## Premises and conventions

A conditioner disc cuts a solid pad with V-shaped tips. Consider a straight line fixed in the pad and perpendicular to the local direction of tip travel. The coordinate $x$ runs along this line. The quantity sought is the height distribution of the pad surface along it.

The derivation uses these premises:

1. **Equal tips.** All apexes lie in one plane, the tip plane. Each tip has two straight flanks, and each flank makes the angle $\theta$ with the pad normal, where $0<\theta<\pi/2$. The flanks reach above the pad surface.
2. **Clean cutting.** A passing tip removes all pad material inside its V and leaves the rest in place. The pad has no pores, does not spring back and forms no ridges beside a groove.
3. **Steady sinking.** The tip plane moves into the pad at the constant rate $w$, the pad cut rate.
4. **Random crossings.** Tips cross the line as a Poisson process in position and time. The mean number of crossings is $J$ per unit length of line and unit time, and crossings in separate regions of position and time are independent.

Height $y$ is measured outward from the present position of the tip plane. The age $s$ of a cut is the time that has passed since it was made. The surface height above the present tip plane at a chosen point is called $H$.

## Step 1: the height left by one cut

Place the chosen point at $x=0$. A tip that crossed the line a time $s$ ago had its apex in the tip plane of that moment. The plane has since sunk by $ws$, so the bottom of that groove now lies at height $ws$.

At a lateral distance $|x|$ from the apex, a flank stands higher than the apex by $|x|\cot\theta$. A tip that crossed at position $x$ therefore cut the pad at the chosen point down to the height

$$
h(x,s)=ws+|x|\cot\theta .
$$

Cutting removes material and never adds any. The surface at the chosen point is thus set by the lowest of all these heights, together with the height of the original surface.

## Step 2: the start-up surface drops out

Let conditioning have begun a time $T$ ago, with the original surface nowhere below the tip plane of that moment. Relative to the present tip plane, the original surface then lies at height $wT$ or more.

For any $y<wT$ the original surface is above $y$. Whether $H$ exceeds $y$ then depends on the cuts alone. The distribution at height $y$ has therefore reached its steady form once $T>y/w$, and letting $T$ grow extends this to every height.

## Step 3: the cuts that could bring the surface down to $y$

The surface lies above $y$ if and only if no cut has $h(x,s)\le y$. With the result of Step 1, a cut meets this condition when

$$
|x|\le (y-ws)\tan\theta ,\qquad 0\le s\le \frac{y}{w}.
$$

In the plane of position $x$ and age $s$ this region is a triangle. Its base, at $s=0$, has the length $2y\tan\theta$, and its apex lies at $s=y/w$. Its area is

$$
A(y)=\int_0^{y/w}2(y-ws)\tan\theta\,ds
=2\tan\theta\left(\frac{y^2}{w}-\frac{y^2}{2w}\right)
=\frac{y^2\tan\theta}{w}.
$$

The area has the unit of length times time, so $JA(y)$ is a pure number. It is the mean number of cuts in the triangle.

## Step 4: the probability that the triangle is empty

Divide the triangle into $n$ cells of equal area $A/n$. For large $n$, a cell contains a cut with probability $JA/n$, up to terms that vanish faster than $1/n$. The cells are independent by premise 4, so the probability that all of them are empty is

$$
\lim_{n\to\infty}\left(1-\frac{JA}{n}\right)^n=e^{-JA}.
$$

Inserting the area from Step 3 gives the height distribution:

$$
\boxed{P(H>y)=\exp\left(-\frac{J\tan\theta}{w}\,y^2\right),\qquad y\ge 0}
$$

The premises are the same at every point of the line. The expected fraction of the line that lies above $y$ is therefore also $P(H>y)$.

## Step 5: density, mean and spread

All parameters combine into one length,

$$
\ell=\sqrt{\frac{w}{J\tan\theta}},\qquad P(H>y)=e^{-y^2/\ell^2}.
$$

The probability density is the negative derivative of this expression:

$$
p(y)=-\frac{d}{dy}e^{-y^2/\ell^2}=\frac{2y}{\ell^2}\,e^{-y^2/\ell^2}.
$$

This is a Rayleigh density. In the notation $p(y)=(y/\sigma^2)\,e^{-y^2/(2\sigma^2)}$ its scale parameter is $\sigma=\ell/\sqrt2$.

For the mean, write the height as $H=\int_0^\infty \mathbf 1(H>y)\,dy$, where the indicator $\mathbf 1$ equals 1 if its condition holds and 0 otherwise. Taking the expectation under the integral turns the indicator into a probability:

$$
\langle H\rangle=\int_0^\infty P(H>y)\,dy=\int_0^\infty e^{-y^2/\ell^2}\,dy=\frac{\sqrt\pi}{2}\,\ell .
$$

In the original parameters,

$$
\boxed{\langle H\rangle=\frac12\sqrt{\frac{\pi w}{J\tan\theta}}}
$$

For the mean square, substitute $u=y^2/\ell^2$, so that $du=2y\,dy/\ell^2$:

$$
\langle H^2\rangle=\int_0^\infty y^2p(y)\,dy=\ell^2\int_0^\infty u\,e^{-u}\,du=\ell^2 .
$$

The standard deviation, which is the root-mean-square roughness about the mean height, follows as

$$
\sigma_H=\sqrt{\langle H^2\rangle-\langle H\rangle^2}=\ell\sqrt{1-\frac{\pi}{4}} .
$$

Mean height and roughness both scale as $\sqrt{w/J}$ at fixed $\theta$. Four times the crossing rate at the same cut rate halves both. If $w$ and $J$ grow by the same factor, neither changes.

## Step 6: the removed material balances the cut rate

In the steady state the mean surface must sink at the same rate $w$ as the tip plane. This gives a check on the distribution.

Let a new tip cross at $x=0$. Its flank at position $x$ is at height $|x|\cot\theta$, and it removes whatever part of the surface stands above that height. By premise 4 the surface it meets is independent of its position, so the expected cross-sectional area removed is

$$
B=\int_{-\infty}^{\infty}dx\int_{|x|\cot\theta}^{\infty}P(H>y)\,dy .
$$

Now exchange the order of integration. At a fixed height $y$, the allowed positions satisfy $|x|<y\tan\theta$ and span a width $2y\tan\theta$. Hence

$$
B=\int_0^\infty 2y\tan\theta\;e^{-y^2/\ell^2}\,dy=\ell^2\tan\theta=\frac{w}{J}.
$$

There are $J$ crossings per unit length and time, so the area removed per unit length and time is $JB=w$. The mean surface does sink at the cut rate.

## Step 7: the age of the visible grooves

The same picture tells how old the cut is that formed the surface at a point. Consider cuts with ages between $s$ and $s+ds$ that reach heights between $y$ and $y+dy$ at the chosen point. On each side of the point their positions fill a width $\tan\theta\,dy$. Their mean number is therefore $2J\tan\theta\,ds\,dy$, provided $0<s<y/w$.

Such a cut forms the present surface if no other cut went lower, which has the probability $P(H>y)$. The joint density of height and age is

$$
q(y,s)=2J\tan\theta\;e^{-y^2/\ell^2},\qquad 0<s<\frac{y}{w}.
$$

Integration over $s$ returns $p(y)$. At a given height the density does not depend on $s$, so the age is uniformly distributed between 0 and $y/w$ and has the mean $y/(2w)$. Averaging over all heights gives

$$
\langle s\rangle=\frac{\langle H\rangle}{2w}.
$$

## Numerical illustration: a levelled disc with many equal tips

Take a model disc whose $N$ tips all cut, so that all of them contribute to $J$. They move at speed $v$ relative to the pad, and their time-averaged density is uniform over the pad area $A_p$. In a time $dt$, the tips that cross a length $L$ of the line come from a strip of area $Lv\,dt$, which holds $(N/A_p)Lv\,dt$ tips on average. Division by $L\,dt$ gives

$$
J=\frac{Nv}{A_p}.
$$

The crossings are taken as a Poisson process with this average rate. All inputs in the table are assumed parameters of the model.

| Assumed parameter | Value |
|---|---|
| Number of cutting tips $N$ | 20000 |
| Tip speed relative to the pad $v$ | 1 m/s |
| Pad area $A_p$ | 0.4 m² |
| Half-angle $\theta$ | 60° |
| Pad cut rate $w$ | 10 nm/s |

The calculation proceeds in this order:

- **Crossing rate:** $J=Nv/A_p$ is 50 crossings per millimetre and second.
- **Length scale:** $\ell=\sqrt{w/(J\tan\theta)}$ is 340 nm.
- **Mean height above the tip plane:** $\langle H\rangle=\tfrac{\sqrt\pi}{2}\ell$ is 301 nm.
- **Root-mean-square roughness:** $\sigma_H=\ell\sqrt{1-\pi/4}$ is 157 nm.
- **Mean age of the visible grooves:** $\langle s\rangle=\langle H\rangle/(2w)$ is 15.1 s.

For a chosen height of 500 nm, the triangle of Step 3 reaches back 50 s and contains 2.17 cuts on average. The expected fraction of the line above this height is $e^{-JA}$, or 11.5 percent.

To isolate the effect of a high $J$, let an assumed fraction 0.01 of the tips remain, with equal heights and the same $v$, $A_p$, $\theta$ and $w$. The crossing rate falls to this fraction of its former value, and the mean height rises by the factor 10 to 3010 nm. At equal cut rate, the model disc with many equal tips thus leaves the lower and smoother surface.

How does the height distribution change when fewer tips cut? The plot shows the density $p(y)$ for all 20000 tips, for a quarter and for a sixteenth of them, with $v$ = 1 m/s, $A_p$ = 0.4 m², $\theta$ = 60° and $w$ = 10 nm/s held fixed. Each reduction to a quarter moves the peak to twice the height and makes the distribution twice as wide and half as tall.

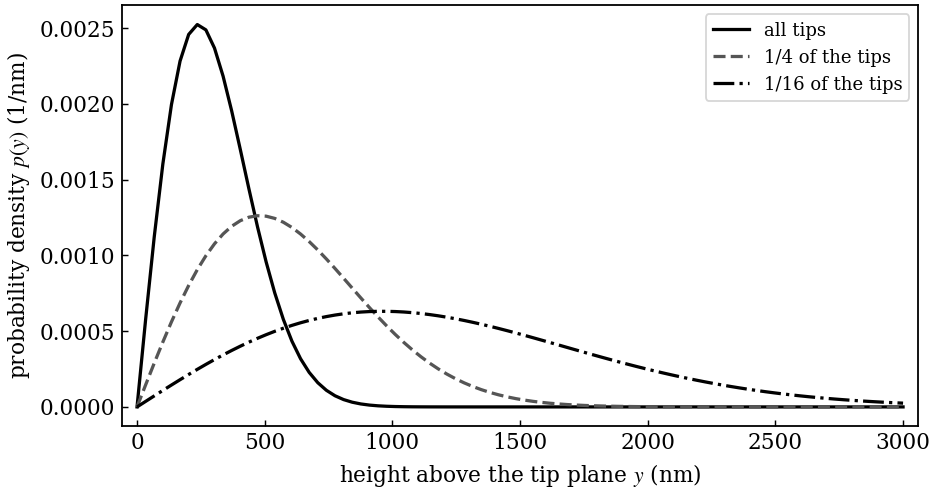

